\section*{The $1/Z$ expansion for the H$^-$ ion}

\subsection*{Problem}

Treat an H$^-$ ion in a hydrogen process plasma as isolated: two nonrelativistic electrons and a fixed point nucleus of charge $Zq$, where $q$ is the elementary charge and $Z=1$. The units are the Bohr radius $a_0=0.0529$ nm and the hartree,
\begin{equation}
E_h=\frac{\hbar^2}{m_e a_0^2}=\frac{q^2}{4\pi\varepsilon_0a_0}=27.211\ \mathrm{eV}.
\end{equation}
Expand the energy $E$ of the $1s^2$ singlet ground state in $1/Z$ through second order. Find how much of the second-order term restricted Hartree--Fock theory recovers, and decide whether the ion is stable against losing an electron.

\subsection*{Solution}

\paragraph{1. Scale the coordinates.}
Write the electron positions as $a_0\mathbf r_i/Z$, and let $u=|\mathbf r_1-\mathbf r_2|$. The kinetic energy and the nuclear attraction then carry a factor $Z^2$, and the electron repulsion a factor $Z$:
\begin{equation}
H=Z^2E_h\left(H_0+\frac{\lambda}{u}\right),\qquad
H_0=\sum_{i=1}^{2}\left(-\frac12\nabla_i^2-\frac1{r_i}\right),\qquad \lambda=\frac1Z .
\end{equation}
Expanding the lowest eigenvalue of the bracket as $e_0+\lambda e_1+\lambda^2e_2+\dots$ gives
\begin{equation}\label{eq:series}
E=E_h\left(Z^2e_0+Ze_1+e_2+\dots\right),
\end{equation}
with dimensionless coefficients independent of $Z$.

\paragraph{2. Zeroth and first order.}
The bare-nucleus Hamiltonian $H_0$ describes two independent hydrogenic electrons, each with eigenvalue $-1/2$. Hence $e_0=-1$ and $\psi_0=e^{-r_1-r_2}/\pi$. Let $\langle\cdots\rangle$ denote an average over $\psi_0^2$. Each electron has the radial density $p=4r^2e^{-2r}$, which by Gauss's law produces the repulsive potential
\begin{equation}
v(r)=\frac1r\int_0^r p(x)\,dx+\int_r^\infty\frac{p(x)}{x}\,dx
=\frac1r-\left(1+\frac1r\right)e^{-2r}.
\end{equation}
The first-order coefficient is the mean repulsion,
\begin{equation}
e_1=\langle 1/u\rangle=\int_0^\infty pv\,dr=\frac58 .
\end{equation}

\paragraph{3. Second order as a minimum.}
Insert the trial function $[1+\lambda f+O(\lambda^2)]\psi_0$ into the Rayleigh quotient, with $f$ real and symmetric in the electrons. Because $(H_0-e_0)\psi_0=0$, the quotient equals $e_0+\lambda e_1+\lambda^2J[f]+O(\lambda^3)$, where integration by parts gives
\begin{equation}\label{eq:J}
J[f]=\langle G\rangle+2\langle f\,(1/u-e_1)\rangle,\qquad
G=\tfrac12\left(|\nabla_1f|^2+|\nabla_2f|^2\right).
\end{equation}
By the variational principle, $e_2$ is the minimum of $J$. Every trial $f$ therefore supplies an upper bound on $e_2$.

\paragraph{4. The Hartree--Fock part.}
Restricted Hartree--Fock theory puts both electrons into one spherical orbital, proportional to $[1+\lambda g(r)+\dots]e^{-r}$. It thus reproduces $e_0$ and $e_1$, but confines $f$ to the form $g(r_1)+g(r_2)$. Equation~\eqref{eq:J} becomes
\begin{equation}
J=\int_0^\infty p\left[g'^2+4g(v-e_1)\right]dr
=\int_0^\infty\left(pg'^2-4Qg'\right)dr,
\end{equation}
after integration by parts with
\begin{equation}
Q(r)=\int_0^r p\,(v-e_1)\,dx
=\frac{10r^2-6r-3}{8}\,e^{-2r}+\frac{8r^2+12r+3}{8}\,e^{-4r},
\end{equation}
which vanishes at both ends. The integrand is smallest for $g'=2Q/p$, so
\begin{equation}
e_2^{\mathrm{HF}}=-4\int_0^\infty\frac{Q^2}{p}\,dr
=\frac9{32}\ln\frac34-\frac{13}{432}=-0.1110.
\end{equation}

\paragraph{5. Include correlation.}
Now let $f$ depend on $u$ as well as on $s=r_1+r_2$ and $t=r_1-r_2$. With $w=u(s^2-t^2)$, the volume element is $\pi^2w\,ds\,dt\,du$, and a function $F$ even in $t$ has the average
\begin{equation}
\langle F\rangle=2\int_0^\infty ds\int_0^s du\int_0^u dt\;e^{-2s}\,wF .
\end{equation}
With subscripts denoting partial derivatives, the chain rule gives
\begin{equation}
G=f_s^2+f_t^2+f_u^2+\frac{2f_u}{w}\left[s(u^2-t^2)f_s+t(s^2-u^2)f_t\right].
\end{equation}
For polynomial $f$, every average reduces to terms of the form
\begin{equation}
\left\langle\frac{s^\alpha t^\beta u^\gamma}{w}\right\rangle
=\frac{(\alpha+\beta+\gamma+2)!}{2^{\alpha+\beta+\gamma+2}\,(\beta+1)(\beta+\gamma+2)},\qquad \beta\ \text{even}.
\end{equation}
Start with $f=cu$. Then $G=c^2$ and $\langle u\rangle=35/16$, so $J=c^2-(47/64)c$. The minimum, at $c=47/128$, is $J_1=-(47/128)^2=-0.1348$. Positive $c$ raises the amplitude where the electrons are far apart, and this single term already lies below $e_2^{\mathrm{HF}}$.

Next take $f=\sum_kc_kf_k$ with the 17 nonconstant monomials $f_k=s^lt^mu^n$, where $l,n=0,1,2$ and $m=0,2$. Define
\begin{equation}
A_{jk}=\tfrac12\sum_{i=1}^2\langle\nabla_if_j\cdot\nabla_if_k\rangle,\qquad
b_k=\langle f_k\,(1/u-e_1)\rangle .
\end{equation}
Then $J=\mathbf c^TA\mathbf c+2\mathbf b^T\mathbf c$ is smallest when $A\mathbf c=-\mathbf b$, giving
\begin{equation}
e_2\le J_{17}=-\mathbf b^TA^{-1}\mathbf b=-0.1576.
\end{equation}
Hartree--Fock theory recovers 70\% of this value. The remainder, $(J_{17}-e_2^{\mathrm{HF}})E_h=-1.27$ eV, is this basis's estimate of the leading correlation energy, which is independent of $Z$.

\paragraph{6. Evaluate for H$^-$.}
Removing one electron to rest at infinity leaves a hydrogen atom with energy $-Z^2E_h/2=-13.61$ eV. The detachment energy is $D=-Z^2E_h/2-E$, positive for a bound ion. Truncating Eq.~\eqref{eq:series} gives:

\begin{center}
\begin{tabular}{lrrr}
\hline
Truncation & $E/E_h$ & $E$ (eV) & $D$ (eV)\\
\hline
Zeroth order & $-1.0000$ & $-27.21$ & $13.61$\\
First order & $-0.3750$ & $-10.20$ & $-3.40$\\
Second order, $e_2^{\mathrm{HF}}$ & $-0.4860$ & $-13.22$ & $-0.38$\\
Second order, $J_1$ & $-0.5098$ & $-13.87$ & $0.27$\\
Second order, $J_{17}$ & $-0.5326$ & $-14.49$ & $0.89$\\
\hline
\end{tabular}
\end{center}

The first-order repulsion lifts the ion above the detachment threshold. The second-order Hartree--Fock term leaves it above, and correlation brings it below.

How much nuclear charge does each truncation need to bind the second electron? The plot shows $D$ against $Z$, treated as continuous with the coefficients held fixed: it turns positive at $Z=1.25$ in first order and at $Z=1.04$ with $e_2^{\mathrm{HF}}$, both above the nuclear charge of H$^-$. Correlation moves the crossing below that charge, to $Z=0.97$ with $J_1$ and $Z=0.90$ with $J_{17}$.

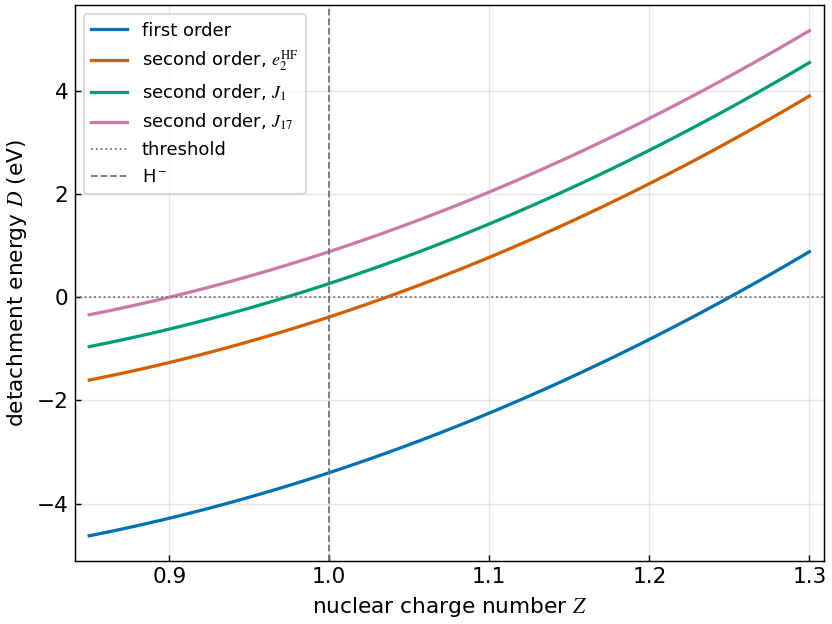

\paragraph{7. Confirm the binding.}
The bounds on $e_2$ do not constrain the higher orders at $\lambda=1$. To bound $E$ itself, apply the Rayleigh--Ritz method to the 18 functions $f_k\psi_0$, now including the constant monomial:
\begin{equation}
\det\left[A+\lambda W-(\epsilon-e_0)S\right]=0,\qquad
S_{jk}=\langle f_jf_k\rangle,\quad W_{jk}=\langle f_jf_k/u\rangle .
\end{equation}
The lowest root gives $E\le Z^2E_h\epsilon=-14.34$ eV. Under the stated premises H$^-$ is therefore bound: its detachment energy has the variational lower bound 0.73 eV, and the series through second order, with $J_{17}$, gives 0.89 eV.